# Why does the read noise of a phase-change memory cell grow like the square root of the logarithm of time?

I am modelling a projected phase-change line cell whose conductance has $1/f$ noise, $S_G/G^2=Q^2/f$. For a read averaged over a time $T_r$ and taken at a time $t$ after programming, I would like to use the relative noise

$$\sigma\approx Q\sqrt{\ln\frac{t+T_r}{2T_r}},$$

which I get by integrating the spectrum from $1/(t+T_r)$ to $1/(2T_r)$. But my noise is stationary, so how can the result depend on $t$ at all? Can the band edges be justified, and how far off is the formula for a cell with low $Q$ and $T_r$ = 1 µs?

## Answer

With a $1/f$ spectrum, the noise of a read is finite when it is measured against the same cell's time average since programming or against that cell's first read, and $t$ enters through that reference. If the reference is the mean conductance since programming, your formula has the right coefficient of the logarithm, and at long times it misses an additive constant under the root. If the reference is a single read taken just after programming, the coefficient is twice as large. Both statements follow from one integral, which can be done without choosing band edges.

### Premises and conventions

1. Time $s$ is counted from the end of programming. The conductance is $G\,[1+x(s)]$, where the mean $G$ is constant (no drift) and the relative fluctuation $x$ is a stationary random process of zero mean. Angle brackets denote the average over its realisations.

2. The spectrum is one-sided, with $f$ in cycles per unit time, so that the Wiener–Khinchin theorem reads
$$\langle x(s)x(s')\rangle=\int_0^\infty S_x(f)\cos[2\pi f(s-s')]\,df .$$

3. The spectrum is $S_x=S_G/G^2=Q^2/f$ above a cutoff $f_0$ and zero below it, with a constant, dimensionless $Q$. The cutoff is auxiliary: we take $f_0\to0$ in the results.

4. A read starting at time $t$ returns the uniform average of the conductance over $[t,\,t+T_r]$. It adds no noise of its own and does not change the cell.

The record from programming to the end of the read has length $T$, and $r$ is the waiting time in units of the read time:

$$T=t+T_r,\qquad r=\frac{t}{T_r}.$$

We take $t>T_r$, that is $r>1$. The derivation uses second moments and needs no assumption about the shape of the distribution of $x$.

### Step 1: the variance of a time average

Consider a weighted average $y=\int w(s)\,x(s)\,ds$ with a real weight $w$. Square it, take the ensemble average and insert premise 2. The cosine is the real part of $e^{-2\pi ifs}e^{2\pi ifs'}$, so the two time integrals factorise into a Fourier transform and its complex conjugate:

$$\langle y^2\rangle=\int_0^\infty S_x(f)\,|W(f)|^2\,df,\qquad W(f)=\int w(s)\,e^{-2\pi ifs}\,ds. \tag{1}$$

For a uniform average over a window of length $\tau$ starting at $s_0$, the weight is $1/\tau$ inside the window and zero outside. Its transform is

$$W(f)=e^{-2\pi if(s_0+\tau/2)}\,\frac{\sin\pi f\tau}{\pi f\tau}.$$

The starting time appears in the phase and drops out of the modulus:

$$|W(f)|^2=g(f\tau),\qquad g(u)=\left(\frac{\sin\pi u}{\pi u}\right)^2 .$$

Call the variance of such an average $V(\tau)$. With premise 3 and the substitution $u=f\tau$,

$$V(\tau)=Q^2\int_{f_0}^\infty g(f\tau)\,\frac{df}{f}=Q^2\int_{f_0\tau}^\infty g(u)\,\frac{du}{u}. \tag{2}$$

The integral converges at its upper end because $g(u)\le1/(\pi u)^2$, so the averaging supplies the high-frequency cutoff. At the lower end $g\to1$, and the integral diverges logarithmically as $f_0\to0$.

The variance of one read about the ensemble mean is therefore $V(T_r)$. It is independent of $t$, as stationarity requires, but it has no finite limit when the cutoff is removed.

### Step 2: differences of variances are finite

In (2) the window length appears in the lower limit alone. For two windows of lengths $a<b$, the parts of the integrals above $f_0b$ cancel:

$$V(a)-V(b)=Q^2\int_{f_0a}^{f_0b}g(u)\,\frac{du}{u}.$$

The integral lies between $\ln(b/a)$ times the smallest value of $g$ on the interval and $\ln(b/a)$ times the largest. As $f_0\to0$ the interval shrinks to $u=0$, and both values tend to $g(0)=1$. Hence

$$V(a)-V(b)\;\longrightarrow\;Q^2\ln\frac{b}{a}. \tag{3}$$

Both sides change sign when $a$ and $b$ are exchanged, so (3) holds for any two positive lengths. Each noise measure below will be reduced to differences of this form.

### Step 3: the scatter accumulated over the record

Let $T/T_r=N$ be a whole number for this step, and fill the record with $N$ consecutive reads $x_1,\dots,x_N$. Their arithmetic mean $\bar x$ is the uniform average of $x$ over $[0,T]$. Expanding the square gives

$$\frac1N\sum_{k=1}^N(x_k-\bar x)^2=\frac1N\sum_{k=1}^N x_k^2-\bar x^2 .$$

Every $x_k$ has variance $V(T_r)$, and $\bar x$ has variance $V(T)$. The expected mean square scatter of the reads about their own mean is thus

$$\sigma_{\rm scat}^2=V(T_r)-V(T)=Q^2\int_{f_0}^\infty\big[g(fT_r)-g(fT)\big]\frac{df}{f}. \tag{4}$$

By (3), its limit is

$$\sigma_{\rm scat}^2=Q^2\ln\frac{t+T_r}{T_r}. \tag{5}$$

This is the logarithmic growth. Each interval of $\ln f$ carries the same noise power, $S_x\,df=Q^2\,d\ln f$. Lengthening the record brings slower fluctuations into the scatter, which a shorter record would have counted as part of its mean.

### Step 4: where the band comes from

The bracket in (4) is a band-pass filter with three regions:

- For $f\ll1/T$ both terms tend to one and cancel. Such a fluctuation shifts the reads and their mean together.
- For $1/T\ll f\ll1/T_r$ the first term is near one and the second near zero. Such a fluctuation passes through a read but averages out of the mean.
- For $f\gg1/T_r$ both terms tend to zero. Such a fluctuation averages out within each read.

Your formula replaces this smooth filter by a rectangle of height one. Its lower edge is $1/T$, the lowest nonzero Fourier frequency of a record of length $T$. Its upper edge is $1/(2T_r)$, the Nyquist frequency of reads spaced by $T_r$. The band has positive width when $T>2T_r$, which is the condition $t>T_r$. Integrating over it,

$$\sigma_{\rm band}^2=\int_{1/(t+T_r)}^{1/(2T_r)}\frac{Q^2}{f}\,df=Q^2\left[\ln\frac1{2T_r}-\ln\frac1{t+T_r}\right],$$

and therefore

$$\boxed{\;\sigma_{\rm band}=Q\sqrt{\ln\frac{t+T_r}{2T_r}}\;} \tag{6}$$

Multiplying either edge by a fixed factor adds a constant to the logarithm and leaves its coefficient unchanged. Comparison with (5) fixes the constant for this choice of edges:

$$\sigma_{\rm scat}^2-\sigma_{\rm band}^2=Q^2\ln2,\qquad \frac{\sigma_{\rm band}}{\sigma_{\rm scat}}=\sqrt{1-\frac{\ln2}{\ln(1+r)}}. \tag{7}$$

The ratio tends to one as $r\to\infty$. In the opposite limit $t\to T_r$ the rectangle closes and (6) goes to zero, whereas the scatter of the two reads is $Q\sqrt{\ln2}$. Formula (6) is thus a long-time approximation to the scatter.

### Step 5: the particular read taken at time $t$

Equation (5) averages over all read positions in the record. You asked about the last one. Call it $x_t$, and call the average over the earlier interval $[0,t]$ $x_e$. With the weights $p=T_r/T$ and $q=t/T$, which add up to one, the mean of the record is

$$\bar x=p\,x_t+q\,x_e,\qquad\text{so}\qquad x_t-\bar x=q\,(x_t-x_e).$$

Here $T/T_r$ need not be a whole number. Expanding $\bar x^2$ and using $p-p^2=q-q^2=pq$ gives

$$p\,x_t^2+q\,x_e^2-\bar x^2=pq\,(x_t-x_e)^2 .$$

The three quantities squared on the left are uniform averages over windows of lengths $T_r$, $t$ and $T$. Take the ensemble average, write $V(T)=pV(T)+qV(T)$, and apply (3):

$$pq\,\langle(x_t-x_e)^2\rangle=p\,[V(T_r)-V(T)]+q\,[V(t)-V(T)]\to Q^2\left[p\ln\frac1p+q\ln\frac1q\right].$$

Multiplication by $q/p$ turns the left side into $\sigma_{\rm read}^2=\langle(x_t-\bar x)^2\rangle$. Inserting $p=1/(1+r)$ and $q=r/(1+r)$,

$$\sigma_{\rm read}^2=Q^2\,\frac{r}{1+r}\left[\ln(1+r)+r\ln\left(1+\frac1r\right)\right]. \tag{8}$$

For $r\to\infty$ we have $r\ln(1+1/r)\to1$ and $\ln(1+r)/(1+r)\to0$. Subtracting the square of (6) then leaves

$$\sigma_{\rm read}^2-\sigma_{\rm band}^2\;\longrightarrow\;Q^2\,(1+\ln2). \tag{9}$$

Both variances grow without bound while their difference tends to a constant, so $\sigma_{\rm band}/\sigma_{\rm read}\to1$. This is the sense in which (6) gives the noise of a read at time $t$: it is the leading long-time behaviour of the deviation of that read from the mean since programming.

### Step 6: comparing with the first read instead

Now take as the reference the read $x_1$ over $[0,T_r]$. Let $A$, $B$ and $C$ be the integrals of $x$ over $[0,T_r]$, $[T_r,t]$ and $[t,t+T_r]$, so that $x_t-x_1=(C-A)/T_r$. Multiplying out verifies the identity

$$(C-A)^2=A^2+C^2+(A+B)^2+(B+C)^2-(A+B+C)^2-B^2 .$$

Each term on the right is the square of an integral over one unbroken window, and for a window of length $\tau$ its expectation is $V(\tau)\,\tau^2$. For $\sigma_{\rm diff}^2=\langle(x_t-x_1)^2\rangle$ this gives

$$\sigma_{\rm diff}^2=2\left[V(T_r)+V(t)\,r^2\right]-V(t+T_r)\,(r+1)^2-V(t-T_r)\,(r-1)^2.$$

The four coefficients add up to zero. We may therefore subtract $V(T_r)$ from each $V$ and apply (3):

$$\sigma_{\rm diff}^2=Q^2\left[(r+1)^2\ln(r+1)+(r-1)^2\ln(r-1)-2r^2\ln r\right]. \tag{10}$$

For large $r$, write $\ln(r\pm1)=\ln r+\ln(1\pm z)$ with $z=1/r$. The terms in $\ln r$ add up to $2\ln r$. In the rest, use

$$(1+z)^2\ln(1+z)=z+\tfrac32z^2+\tfrac13z^3-\tfrac1{12}z^4+\dots$$

The odd powers cancel between $+z$ and $-z$, leaving

$$\sigma_{\rm diff}^2=Q^2\left[2\ln r+3-\frac1{6r^2}+O(r^{-4})\right]. \tag{11}$$

The coefficient of the logarithm has doubled, so $\sigma_{\rm diff}/\sigma_{\rm band}\to\sqrt2$. If your error is the change since a read made at programming, use (10) or (11) in place of (6).

The plot below shows the four variances in units of $Q^2$ against $r=t/T_r$ on a logarithmic axis, where they depend on no other parameter and become straight lines at long times. Your formula then runs parallel to the two measures that refer to the mean since programming, lying $\ln 2$ below $\sigma_{\rm scat}^2/Q^2$ and $1+\ln 2$ below $\sigma_{\rm read}^2/Q^2$. The variance measured against the first read rises with twice the slope, so its distance from your formula keeps growing.

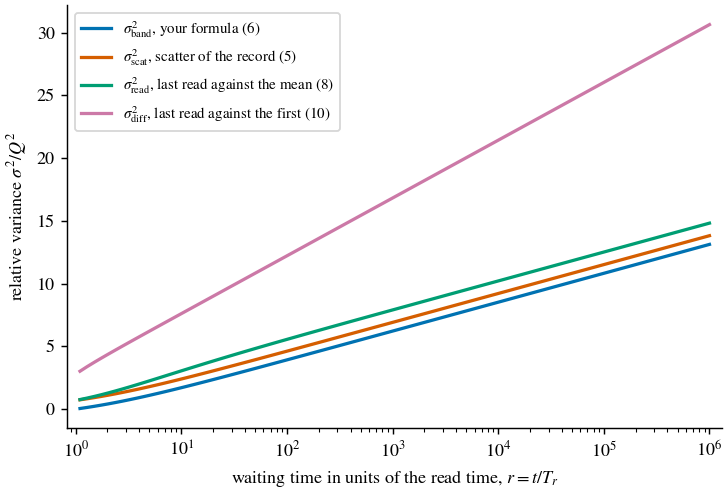

### Numerical illustration: a projected line cell

Model the cell as an amorphous segment of mean conductance $G_a$ in parallel with a noise-free projection layer of conductance $G_p$, and give the rest of the line zero resistance. Let the segment obey the premises with the spectrum $Q_a^2G_a^2/f$. Parallel conductances add, so the cell has the mean $G=G_a+G_p$ and the same absolute fluctuation as the segment. Dividing the spectrum by $G^2$ gives

$$Q=Q_a\,\frac{G_a}{G_a+G_p}.$$

Assume $Q_a$ = 0.01 and $G_p/G_a$ = 19. These are parameters of the model, and the numbers below belong to that model. They give $Q$ = 0.050 %.

With $T_r$ = 1 µs, the relative noise is as follows. The last column uses the three written terms of (11).

| $t$ | $\sigma_{\rm band}$ (%), eq. (6) | $\sigma_{\rm scat}$ (%), eq. (5) | $\sigma_{\rm read}$ (%), eq. (8) | $\sigma_{\rm diff}$ (%), eq. (11) |
|---|---|---|---|---|
| 1 ms | 0.125 | 0.131 | 0.141 | 0.205 |
| 1 s | 0.181 | 0.186 | 0.192 | 0.277 |
| 1000 s | 0.224 | 0.228 | 0.233 | 0.333 |
| 1 × 10⁶ s | 0.260 | 0.263 | 0.268 | 0.382 |

At $t$ = 1 s your formula gives 0.181 %. It lies below the scatter of the record by 2.5 % of that scatter, and below the deviation of the last read by 5.9 % of that deviation. The second shortfall decreases from 11 % in the first row to 3.0 % in the last. These fractions are independent of $Q$, because all four noise measures are proportional to it.

From the first row to the last, the waiting time increases by nine decades and $\sigma_{\rm band}$ grows by a factor of 2.08. The projection layer divides every entry by $1+G_p/G_a$ = 20 relative to the bare segment. The projected cell in the last row, with $\sigma_{\rm band}$ = 0.260 %, is therefore still quieter than the bare segment after 1 ms, for which (6) gives 2.49 %.